**Stress tensor of a fluid dielectric**

**1. Premises and conventions**

SI units are used. E is the macroscopic electric field, D the electric displacement, ρ the mass density and T the temperature. Repeated indices are summed over the three Cartesian directions, and δ_ik is the unit tensor. The premises are these.

(a) The fluid is isotropic and its response is linear, so that D = ε₀ε(ρ,T)E, where the relative permittivity ε does not depend on E.

(b) The fields are static: E = −∇φ, and there is no free charge inside the fluid, so that div D = 0.

(c) The fluid fills a fixed region V. The boundary of V consists of electrodes at prescribed potentials φ_a and of surfaces on which the normal component of D vanishes.

(d) The temperature is uniform and constant, and all changes are reversible.

(e) Gravity is left out. An interface between two phases is treated as a sharp surface without free energy of its own.

The stress tensor σ_ik has the following sign convention. Across a surface element with unit normal n, the matter on the side to which n points exerts the force σ_ik n_k per unit area on the matter on the other side. A pressure p thus corresponds to σ_ik = −p δ_ik. The force per unit volume, electric and mechanical together, is

f_i = ∂σ_ik/∂x_k.  (1)

**2. The thermodynamic potential at fixed electrode potentials**

Let F be the free energy per unit volume, including the energy of the field. At constant density and temperature, its change is the electrical work E·dD. Define

F̃ = F − E·D.

At constant ρ and T this gives dF̃ = E·dD − E·dD − D·dE = −D·dE. With premise (a), integration from zero field gives

F̃(ρ,T,E) = F₀(ρ,T) − ε₀ε(ρ,T)E²/2,  (2)

where F₀ is the free energy per unit volume without a field.

The total potential is Ψ = ∫F̃ dV. To see its meaning, use E = −∇φ and div D = 0:

∫E·D dV = −∫div(φD) dV = Σ_a φ_a Q_a.

Here Q_a is the free charge on electrode a, equal to the flux of D from that electrode into the fluid. The remaining boundary surfaces contribute nothing because D has no normal component there. Hence Ψ equals the total free energy minus Σ_a φ_a Q_a.

In a reversible isothermal change, the total free energy grows by the mechanical work δW done on the fluid by external forces plus the electrical work Σ_a φ_a δQ_a. At fixed φ_a, therefore,

δΨ = δW.  (3)

**3. Why the potentials may be carried along**

Give each fluid particle at r a small virtual displacement u(r), with u = 0 on the boundary of V. The density changes, and the true potential readjusts itself. This readjustment need not be calculated, for the following reason.

Describe any trial potential after the displacement by the value χ(r) that it has at the new position r + u(r) of the particle that started at r. Then Ψ is a functional of u and χ. Before the displacement χ = φ. If χ is varied there by δχ, with δχ = 0 on the electrodes, then δE = −∇δχ and

δΨ = −∫D·δE dV = ∫D·∇δχ dV = ∫div(δχ D) dV = 0.

The third step uses div D = 0. The last one uses δχ = 0 on the electrodes and the vanishing normal component of D on the rest of the boundary. At an interface between two phases the normal component of D is continuous, so no surface term arises there either.

Thus Ψ is stationary with respect to χ. To first order in u, the readjustment of χ does not contribute to δΨ, and χ may be kept equal to φ. Each particle then carries its original potential along.

**4. Reduction to a thin layer**

With u = 0 on the boundary, external forces that balance f do the work

δW = −∫f_i u_i dV = ∫σ_ik (∂u_i/∂x_k) dV,  (4)

by equation (1) and integration by parts.

Now divide V into cells so small that ρ, E and ∂u_i/∂x_k are uniform in each. The displacement of a cell is a translation plus a homogeneous deformation. A translation that carries density and potential along leaves the cell's share of Ψ unchanged. The change δΨ is therefore an integral over a local density that is linear in ∂u_i/∂x_k.

Equation (1) alone fixes σ_ik up to a tensor with zero divergence. The convention that removes this freedom is to equate the integrands of (3) and (4) cell by cell.

It is enough to study gradients of the form

∂u_i/∂x_k = ξ_i n_k/h,

because any gradient is a sum of three such terms, with n along the three coordinate axes, and first-order changes add. This gradient describes a plane layer of thickness h and unit normal n. Its lower face, n·r = 0, stays at rest. Its upper face, n·r = h, moves by ξ, which may point in any direction:

u = ξ(n·r)/h.

The work per unit area of the layer is h σ_ik ξ_i n_k/h = σ_ik ξ_i n_k. This is also the work of the traction on the upper face.

**5. Density and field in the deformed layer**

The new thickness is

h′ = h + ξ·n.

The mass per unit area is conserved, so the new density is

ρ′ = ρh/h′.  (5)

Before the deformation the potential in the layer is φ = −E·r, up to a constant. A particle at r moves to r′ = r + ξ(n·r)/h. The scalar product with n gives n·r′ = (n·r)h′/h, and therefore

r = r′ − ξ(n·r′)/h′.

The potential carried to r′ is the one that belonged to r:

φ′(r′) = −E·r = −E·r′ + (E·ξ)(n·r′)/h′.

Its negative gradient with respect to r′ is the new field,

E′ = E − n(E·ξ)/h′.  (6)

To first order in ξ, equations (5) and (6) give

δh = ξ·n,  δρ = −ρ(ξ·n)/h,  δE = −n(E·ξ)/h.  (7)

**6. The stress tensor**

The potential Ψ per unit area of the layer is hF̃. By (3), its change equals the work found in section 4:

σ_ik ξ_i n_k = δ(hF̃) = F̃ δh + h(∂F̃/∂ρ)δρ − hD·δE.

The derivative with respect to ρ is taken at constant T and E. Inserting (7) gives

σ_ik ξ_i n_k = [F̃ − ρ ∂F̃/∂ρ](ξ·n) + (E·ξ)(D·n).

Since ξ·n = δ_ik ξ_i n_k and (E·ξ)(D·n) = E_i D_k ξ_i n_k, and since ξ and n are arbitrary,

σ_ik = [F̃ − ρ ∂F̃/∂ρ]δ_ik + E_i D_k.  (8)

It remains to evaluate the bracket with (2). The part without a field is F₀ − ρ ∂F₀/∂ρ. To identify it, consider a mass M in a volume Ω without a field. Its free energy is ΩF₀(M/Ω,T), and its pressure is

p₀ = −∂[ΩF₀(M/Ω,T)]/∂Ω = −F₀ + ρ ∂F₀/∂ρ.

Hence F₀ − ρ ∂F₀/∂ρ = −p₀(ρ,T). Here p₀(ρ,T) is the pressure that the fluid would have at the same density and temperature with no field. The field part of the bracket is

−ε₀εE²/2 + ρ(ε₀E²/2)(∂ε/∂ρ)_T.

With D_k = ε₀εE_k, equation (8) becomes

**σ_ik = −p₀(ρ,T)δ_ik − (ε₀E²/2)[ε − ρ(∂ε/∂ρ)_T]δ_ik + ε₀εE_iE_k.**  (9)

This is the stress tensor of the fluid dielectric under premises (a) to (d).

**7. Properties and checks**

*Symmetry.* Because D is parallel to E, the product E_iD_k is symmetric, and so is σ_ik. The same follows from rotations. A small rigid rotation of a cell that carries the potential along turns E without changing its magnitude. Then F̃ is unchanged, and the antisymmetric part of ∂u_i/∂x_k does no work.

*Vacuum.* Without matter, ρ = 0, p₀ = 0 and ε = 1. Equation (9) then becomes the Maxwell tensor ε₀(E_iE_k − E²δ_ik/2). If matter is present but ε = 1 at every density, the tensor is this one with −p₀δ_ik added.

*Field normal to the layer.* Let a plane layer of thickness h carry a fixed voltage U between its faces, so that E = U/h, and let its mass per unit area be μ, so that ρ = μ/h. Its potential per unit area is

h F₀(μ/h,T) − ε₀ε(μ/h,T)U²/(2h).

The derivative with respect to h is the normal stress:

σ_nn = −p₀ + (ε₀E²/2)[ε + ρ(∂ε/∂ρ)_T].

Equation (9) gives the same value when E is parallel to n, since ε₀εE² − ε₀εE²/2 = ε₀εE²/2.

*Field tangential to the layer.* When the layer is stretched along n, the tangential field stays constant by (6). The potential per unit area is h[F₀(μ/h,T) − ε₀ε(μ/h,T)E²/2], and its derivative with respect to h is

σ_nn = −p₀ − (ε₀E²/2)[ε − ρ(∂ε/∂ρ)_T],  (10)

again in agreement with (9).

*Force density.* Since div D = 0 and curl E = 0,

∂(E_iD_k)/∂x_k = D_k ∂E_i/∂x_k = ε₀εE_k ∂E_k/∂x_i = ε₀ε ∂(E²/2)/∂x_i.

This cancels the part of −∂(ε₀εE²/2)/∂x_i in which E² is differentiated. Equation (1) then yields

f = −∇p₀ − (ε₀E²/2)∇ε + ∇[(ε₀E²/2)ρ(∂ε/∂ρ)_T].  (11)

**8. Balance at a liquid–vapour interface**

Let a plane interface separate liquid (l) from vapour (v), with n pointing from the liquid to the vapour. In equilibrium without external forces, δW = 0 for every u that vanishes on the boundary of V. In (4), integrate by parts in each phase separately. The volume terms vanish because f = 0 in each phase, and the surface term that remains is

∫[σ_ik(l) − σ_ik(v)]n_k u_i dS = 0.

Since u is arbitrary on the interface, σ_ik n_k has the same value on both sides.

Let the field be uniform and tangential to the interface, as between two parallel electrodes that stand perpendicular to it and touch both phases. The condition curl E = 0 makes E equal in the two phases. The tangential components of σ_ik n_k vanish on both sides because E·n = 0. Equating the normal component (10) on the two sides gives

p₀(ρ_l,T) − p₀(ρ_v,T) = (ε₀E²/2){[ρ(∂ε/∂ρ)_T]_l − [ρ(∂ε/∂ρ)_T]_v − (ε_l − ε_v)}.  (12)

Without a field the two values of p₀ are equal. With a field they differ unless the brace in (12) vanishes, while the total normal stress remains continuous.

**9. Numerical illustration: a model of liquid CO₂ and its vapour**

Take a model fluid of molecules with the mass of CO₂, m = 44 amu. Its permittivity is assumed to follow the Clausius–Mossotti relation

(ε − 1)/(ε + 2) = x,  x = 4πaρ/(3m),

with an assumed polarisability volume a = 3 Å³, independent of density and temperature. The densities of the two phases in the field are assumed to be ρ_l = 900 kg/m³ and ρ_v = 100 kg/m³. The tangential field is E = 2 × 10⁷ V/m. The results below belong to this model.

Solving for the permittivity gives ε = (1 + 2x)/(1 − x). Since x is proportional to ρ,

ρ(∂ε/∂ρ)_T = x dε/dx = 3x/(1 − x)² = (ε − 1)(ε + 2)/3.

The last step uses 1 − x = 3/(ε + 2). Therefore

ρ(∂ε/∂ρ)_T − ε = (ε² − 2ε − 2)/3,

and (12) becomes

p₀(ρ_l,T) − p₀(ρ_v,T) = (ε₀E²/6)(ε_l − ε_v)(ε_l + ε_v − 2).  (13)

The numbers follow in order:

- Liquid: x_l = 0.1548, ε_l = 1.549 and [ρ(∂ε/∂ρ)_T]_l = 0.6500.
- Vapour: x_v = 0.01720, ε_v = 1.053 and [ρ(∂ε/∂ρ)_T]_v = 0.05342.
- Common factor: ε₀E²/2 = 1771 Pa.
- Contribution of −(ε_l − ε_v) to (12): −880 Pa.
- Contribution of the density derivatives to (12): 1060 Pa.

Their sum, equal to (13), is

**p₀(ρ_l,T) − p₀(ρ_v,T) = 177 Pa.**

The difference is positive: the zero-field pressure function has the larger value at the liquid density. Without the term ρ(∂ε/∂ρ)_T in the stress tensor, the calculated difference would have the opposite sign.

The positive contribution of the density derivatives outweighs the negative one of −(ε_l − ε_v) at every liquid density shown, so their sum stays positive. Plotted are these two contributions to (12) and their sum against ρ_l, with ρ_v = 100 kg/m³, E = 2 × 10⁷ V/m and the molecular parameters of the model held fixed.

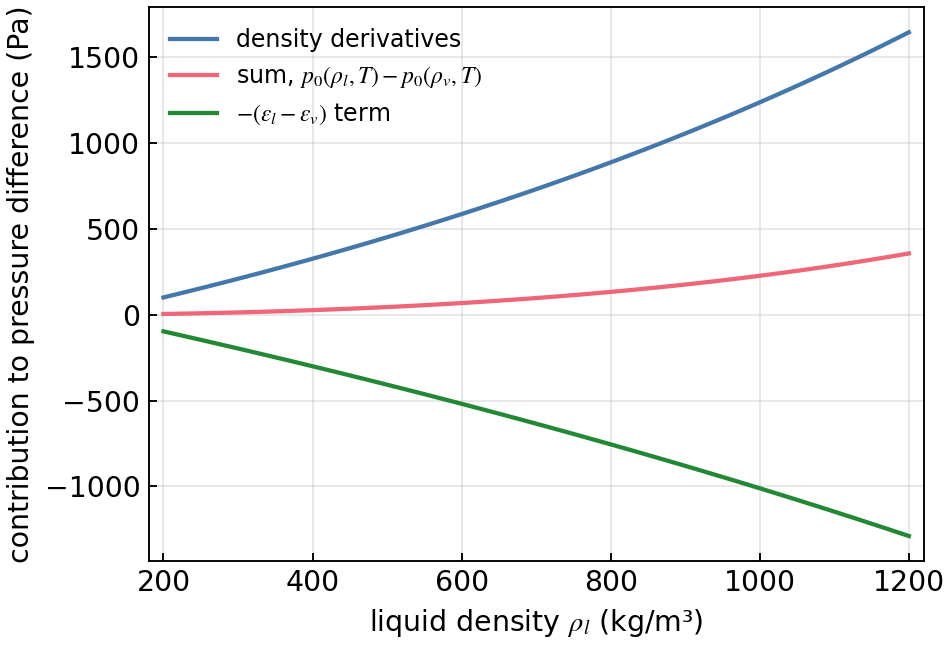

